An altermagnet has no net moment, yet its bands split by spin. Here a two-sublattice tight-binding model, with rough parameters for a layered vanadium oxyselenide, gives that splitting at one wavevector, K. The exchange energy $J$ shifts each spin up on one sublattice and down on the other. Each cut multiplies $J$ by 0.8 with hopping held fixed, so the horizontal axis is not a temperature scale.

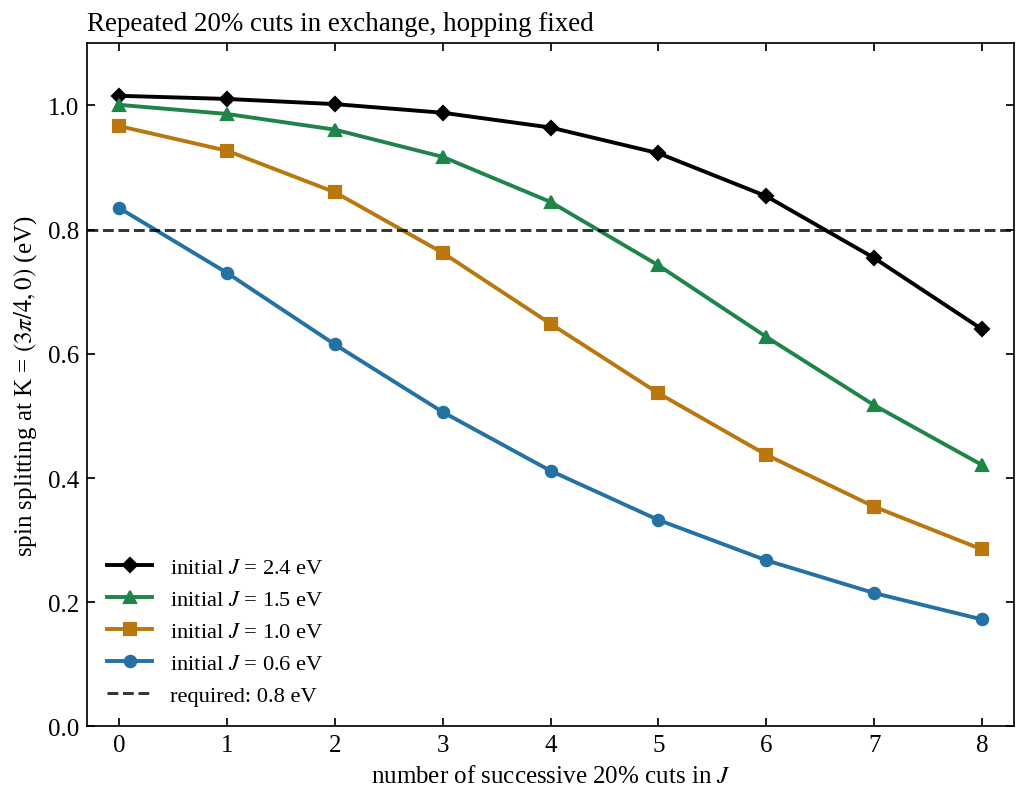

**1. The splitting must stay above 0.8 eV after four cuts. Which of the four starting values is the most economical?**

At four cuts, take the lowest marker still above the dashed line. It is a green triangle, so choose 1.5 eV. The margin is thin: the next triangle is already below the line.

**2. What $J$ must remain for the requirement to hold?**

The orange curve meets the dashed line after about 2.6 cuts, where $J \approx 1.0 \times 0.8^{2.6} \approx 0.56$ eV. Repeat this with the black crossing, starting from 2.4 eV, and nearly the same $J$ comes out. With hopping fixed, only the remaining $J$ matters, not its history. To survive $N$ cuts, start with at least $0.56/0.8^N$ eV; each extra cut costs 25% more initial exchange.

**3. Two candidates start at the left ends of the green and black curves. Can their initial splittings tell you which has more reserve?**

Hardly: they differ by only about 0.02 eV. The reserve lies in $J$, whose ratio is $2.4/1.5 = 1.6$. Since $1.25^2 \approx 1.56$, black should lag green by just over two cuts, as the horizontal distance between their crossings confirms. Select for durability by $J$, not by initial splitting.

**4. A new design needs 1.1 eV at K. Should you look for still larger $J$?**

No. Towards the left, the black curve is nearly flat. At large $J$, the lower-band states of opposite spin sit on opposite sublattices, and more exchange lowers both equally. What remains is the energy difference due to hopping within each sublattice, which caps the splitting at 1.02 eV. Choose a material whose two sublattices differ more strongly in their hopping, then supply enough $J$ to exploit it.